# Does a linear gate ramp bring a MOS capacitor to its steady deep-depletion width?

## Question

I am working through an ideal MOS capacitor on p-type silicon at 350 K with 50 nm of SiO₂. The gate is ramped from flat band towards inversion at $R=dV_G/dt$ = 1 V/s, and the sweep ends at $V_{\rm end}$ = 20 V. For silicon I take the relative permittivity 11.7 (compiled value, Ioffe Institute, 300 K) and assume that it holds at my temperature. The other numbers are assumed parameters of my model:

- relative permittivity of the oxide: 3.9
- acceptor density: $N_A$ = 10¹⁶ cm⁻³
- intrinsic density at this temperature: $n_i$ = 4 × 10¹¹ cm⁻³
- generation lifetime: $\tau_g$ = 1 ms
- avalanche field of the silicon: $E_{\rm br}$ = 400 kV/cm
- breakdown field of the oxide: $E_{\rm ox,max}$ = 10 MV/cm

Balancing bulk generation against the ramp gives a steady depletion width $W=W_F+C_{\rm ox}R\tau_g/(qn_i)$, where $W_F$ is the equilibrium width in inversion. Can I put this into $1/C=1/C_{\rm ox}+W/\varepsilon_s$ to get the high-frequency capacitance at the end of the sweep? The sweep lasts far longer than the lifetime, so it looks slow enough to me.

## Answer

No. With your parameters the sweep ends long before the width levels off, and a longer sweep would run into avalanche first. Below I follow your route to its wrong answer, locate the fault and then solve for the transient. All numerical results belong to your model with its assumed parameters.

### Premises and notation

The stack is one-dimensional, with zero flat-band voltage and no oxide or interface charge. Charges and capacitances are per unit area, $q$ is the elementary charge, and $\varepsilon_s$ and $\varepsilon_{\rm ox}$ are absolute permittivities. The acceptors are uniform and fully ionised, and the holes follow the gate without delay. I use the depletion approximation, with the inversion electrons in a thin sheet of charge $-Q_n$ at the interface, so that $Q_n\ge 0$.

Define

$$C_{\rm ox}=\frac{\varepsilon_{\rm ox}}{t_{\rm ox}},\qquad \ell=\frac{\varepsilon_s}{C_{\rm ox}},\qquad K=\frac{qN_A}{\varepsilon_s}.$$

Here $C_{\rm ox}$ = 69.1 nF/cm², $\ell$ = 0.150 µm and $K$ = 15.5 V/µm². By Poisson's equation, the field just beneath the electron sheet is $KW$ and the band bending is $\psi_s=KW^2/2$. The gate carries the charge $Q_n+qN_AW$, and dividing it by $C_{\rm ox}$ gives the oxide voltage. The two voltage drops add up to

$$V_G=\tfrac12KW^2+K\ell W+\frac{Q_n}{C_{\rm ox}}.\tag{1}$$

Threshold is defined by $\psi_s=2\phi_F$, with $\phi_F=(k_BT/q)\ln(N_A/n_i)$ = 0.305 V. This gives $W_F=\sqrt{4\phi_F/K}$ = 0.281 µm and $V_T=2\phi_F+K\ell W_F$ = 1.26 V. I take the sheet to be empty up to threshold and start the clock there, so $W=W_F$ and $Q_n=0$ at $t=0$. The sweep ends at $t_{\rm end}=(V_{\rm end}-V_T)/R$ = 18.7 s.

Beyond threshold, pairs are generated at the rate $n_i/\tau_g$ per unit volume in the excess width $W-W_F$, and the electrons collect in the sheet:

$$\frac{dQ_n}{dt}=\frac{qn_i}{\tau_g}\,(W-W_F).\tag{2}$$

The model has no other source of electrons: no surface generation, diffusion from the neutral bulk, tunnelling or light. It applies while $KW<E_{\rm br}$ and the oxide field is below $E_{\rm ox,max}$.

"High frequency" means that $Q_n$ does not respond to the probe signal. Equation (1) then gives $\delta V_G=K(W+\ell)\,\delta W$, while the gate charge changes by $qN_A\,\delta W$. Their ratio is

$$\frac1C=\frac1{C_{\rm ox}}+\frac{W}{\varepsilon_s},\qquad\text{or}\qquad \frac{C}{C_{\rm ox}}=\frac{\ell}{\ell+W}.\tag{3}$$

### The wrong attempt

**This attempt is wrong: one of its four steps is false, and so is its result.**

**Step A.** Differentiate (1) with respect to time and insert (2):

$$R=K(W+\ell)\frac{dW}{dt}+\frac{qn_i}{C_{\rm ox}\tau_g}(W-W_F).\tag{4}$$

**Step B.** The ramp runs for 1.87 × 10⁴ generation lifetimes after threshold. Any transient must have died out by then, so set $dW/dt=0$ at the end of the sweep.

**Step C.** Solve what remains of (4) for the width:

$$W_\infty=W_F+\Delta,\qquad \Delta=\frac{C_{\rm ox}R\tau_g}{qn_i}.\tag{5}$$

The numbers are $\Delta$ = 10.8 µm and $W_\infty$ = 11.1 µm.

**Step D.** Insert this width in (3). The capacitance at the end of the sweep comes out as $C/C_{\rm ox}$ = 0.0134, or $C$ = 0.924 nF/cm². **This is the wrong answer.**

### The symptom

Put the claimed width back into the voltage balance (1). It needs a band bending of

$KW_\infty^2/2$ = 945 V,

but the gate supplies 20 V for the silicon and the oxide together. To balance (1), $Q_n$ would have to be −65.7 µC/cm². A negative $Q_n$ means a negative number of electrons in the sheet.

The same observation gives a bound that does not depend on the lifetime or the ramp rate. Since $Q_n\ge0$, equation (1) requires

$$W\le W_0(V_G)=\sqrt{\ell^2+\frac{2V_G}{K}}-\ell,\tag{6}$$

where $W_0$ is the width with no generation at all. At the end of the sweep $W_0$ = 1.47 µm, so $C/C_{\rm ox}$ cannot be less than 0.0929. The attempt violates this bound.

There is a second symptom in the field. The claimed width implies $KW_\infty$ = 1710 kV/cm, which is 4.28 times the assumed avalanche field. The state found in step C therefore lies outside the range in which (2) was assumed to hold.

### The faulty line

The fault is **step B**. Equation (5) is the stationary solution of (4), but the capacitor starts at $W_F$ and has to get there. Step B assumes that it arrives before the sweep ends and before avalanche begins, and it supports this with the wrong time scale.

To find the right one, use (5) to rewrite (4) as

$$\frac{dW}{dt}=\frac{\ell}{\tau_0}\,\frac{W_\infty-W}{W+\ell},\qquad \tau_0=\frac{N_A}{n_i}\,\tau_g.\tag{7}$$

Linearising about $W_\infty$ shows that a small deviation decays exponentially with the time constant

$$\tau_{\rm rel}=\tau_g\,\frac{N_A}{n_i}\left(1+\frac{W_\infty}{\ell}\right).\tag{8}$$

Each factor has a meaning. In one lifetime, generation supplies $n_i$ electrons per unit volume, so matching the acceptor density takes $\tau_0$ = 25 s. In addition, (1) shows that at fixed gate voltage a reduction of the width by $\delta W$ takes an added sheet charge $qN_A(1+W/\ell)\,\delta W$, because the band bending that is released must be taken up by the oxide.

Together these factors give $\tau_{\rm rel}$ = 1870 s. The ramp lasts 18.7 s after threshold, which is long compared with $\tau_g$ but short compared with $\tau_{\rm rel}$.

### The mended derivation

Keep the time derivative, and measure the progress towards the plateau by

$$f=\frac{W-W_F}{\Delta}.$$

The generation term in (4) equals $fR$. Thus $f$ is also the share of the ramp that is absorbed by new inversion charge, and the share $1-f$ goes into widening the depletion layer.

With $W=W_F+f\Delta$, equation (7) separates:

$$t=\frac{\tau_0}{\ell}\int_0^f\frac{\ell+W_F+f'\Delta}{1-f'}\,df'.$$

The integrand equals $(\ell+W_\infty)/(1-f')-\Delta$, so

$$t=\frac{\tau_0}{\ell}\left[(\ell+W_\infty)L-f\Delta\right],\qquad L=\ln\frac1{1-f}.\tag{9}$$

Now use $V_G-V_T=Rt$ and $R\tau_0=K\ell\Delta$, which follows from the definitions. The result is

$$\boxed{\,V_G-V_T=K\Delta\left[(\ell+W_F)\,L+\Delta\,(L-f)\right]\,}\tag{10}$$

The right side rises monotonically from zero at $f=0$ and diverges as $f\to1$. Each gate voltage above threshold therefore fixes one value of $f$, and (3) turns it into a capacitance. The plateau (5) is the asymptote of this curve.

As a check, let $\Delta\to\infty$ at fixed $x=W-W_F$, which switches generation off. Expanding $L=f+f^2/2+\dots$ reduces the right side of (10) to $K[(\ell+W_F)x+x^2/2]$. This is (1) with $Q_n=0$, measured from threshold, so the solution goes over into the bound (6).

**At the end of the sweep.** Solving (10) at 20 V gives $f$ = 0.105 and $W$ = 1.42 µm. The term that step B discarded still carries 89.5 % of the ramp. The width lies just 3.3 % below the no-generation value $W_0$.

The capacitance is also still falling. Equations (3) and (4) give

$$\frac{d\ln C}{dV_G}=-\frac{1-f}{K(W+\ell)^2},\tag{11}$$

a relative decrease of 0.0236 per volt at the end of the sweep. On a plateau this slope would vanish.

**If the sweep were extended.** Avalanche begins at $W_{\rm br}=E_{\rm br}/K$ = 2.59 µm, which corresponds to $f$ = 0.214. By (10) this happens at $V_G$ = 66.6 V. The oxide field, $(V_G-\psi_s)/t_{\rm ox}$, is then 2.98 MV/cm and still below its assumed limit. Avalanche in the silicon therefore ends the validity of (10) before the plateau is approached, however far the sweep is allowed to run.

### The size of the error

The table compares the two treatments at the end of the sweep. In both columns $Q_n$ is the value that (1) demands.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Width $W$ (µm) | 11.1 | 1.42 |
| Band bending $\psi_s$ (V) | 945 | 15.5 |
| Silicon field $KW$ (kV/cm) | 1710 | 219 |
| $Q_n$ (µC/cm²) | −65.7 | 0.0822 |
| $C/C_{\rm ox}$ | 0.0134 | 0.0957 |
| $C$ (nF/cm²) | 0.924 | 6.61 |

The attempt makes the width too large by a factor of 7.80 and the capacitance too small by a factor of 7.15.

The same slip spoils the inverse problem. If you took the correct final capacitance for a plateau value and solved (5) for the lifetime, you would obtain

$$\tau_{\rm app}=\frac{qn_i(W-W_F)}{C_{\rm ox}R}=f\,\tau_g.$$

That is 0.105 ms in place of the 1 ms that went into the model.

### When the plateau formula applies

Since the plateau is an asymptote, "reaching" it needs a criterion. I choose $f$ = 0.95. The gate voltage that (10) assigns to this $f$ must lie within the sweep, and both fields must stay below their limits up to that point.

The plateau itself lies below the avalanche width if $W_\infty<W_{\rm br}$, that is, if

$$R<R_{\rm br}=\frac{qn_i}{C_{\rm ox}\tau_g}\,(W_{\rm br}-W_F).\tag{12}$$

Here $R_{\rm br}$ = 0.214 V/s.

For the condition on the sweep, note that (10) is a quadratic in $\Delta$ at fixed $f$. Put $A=(\ell+W_F)L$, $B=L-f$ and $S=(V_{\rm end}-V_T)/K$, all of them positive. The condition is $B\Delta^2+A\Delta\le S$, or

$$R\le R_{\max}=\frac{qn_i}{C_{\rm ox}\tau_g}\,\frac{\sqrt{A^2+4BS}-A}{2B}.\tag{13}$$

Here $R_{\max}$ = 0.0479 V/s, so the end of the sweep is the stricter of the two limits. Your ramp fails both.

Within your voltage range neither breakdown occurs at any ramp rate. The width obeys $W\le W_0<W_{\rm br}$, and the oxide field is below $V_{\rm end}/t_{\rm ox}$ = 4 MV/cm. Equation (10) can therefore be applied to slower ramps with the same end voltage:

| $R$ (V/s) | $W_\infty$ (µm) | Final $W$ (µm) | Final $f$ | Final $C$ divided by plateau $C$ |
|---|---|---|---|---|
| 1 | 11.1 | 1.42 | 0.105 | 7.15 |
| 0.1 | 1.36 | 1.05 | 0.715 | 1.26 |
| 0.01 | 0.389 | 0.389 | 1 | 1 |

The slowest of these ramps satisfies (12) and (13), and for it the plateau formula gives the final capacitance to the figures shown. At 1 V/s you need (10), which gives $C$ = 6.61 nF/cm² at the end of the sweep.

The plot below shows the final width from (10) and the plateau width from (5) against the ramp rate, with $V_{\rm end}$ = 20 V, $\tau_g$ = 1 ms and all other parameters held fixed. The two nearly coincide up to about $R_{\max}$ = 0.0479 V/s, but for faster ramps the final width levels off below the bound $W_0$ = 1.47 µm, while $W_\infty$ keeps growing and passes the avalanche width at $R_{\rm br}$ = 0.214 V/s. Your ramp lies well inside the fast regime, where the final width is close to its value with no generation at all.

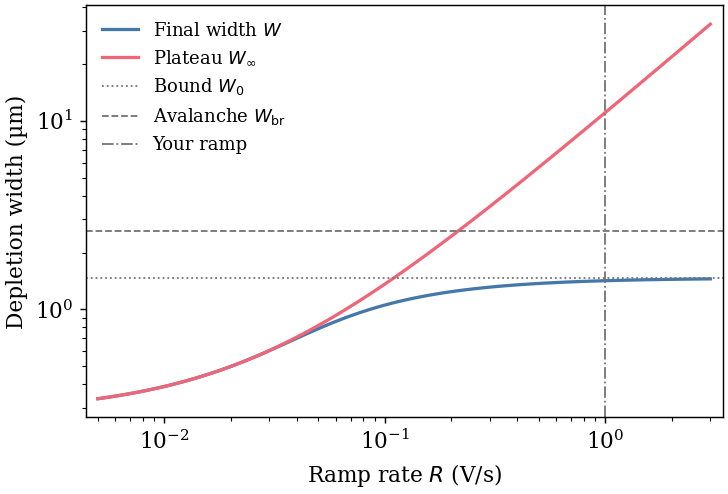

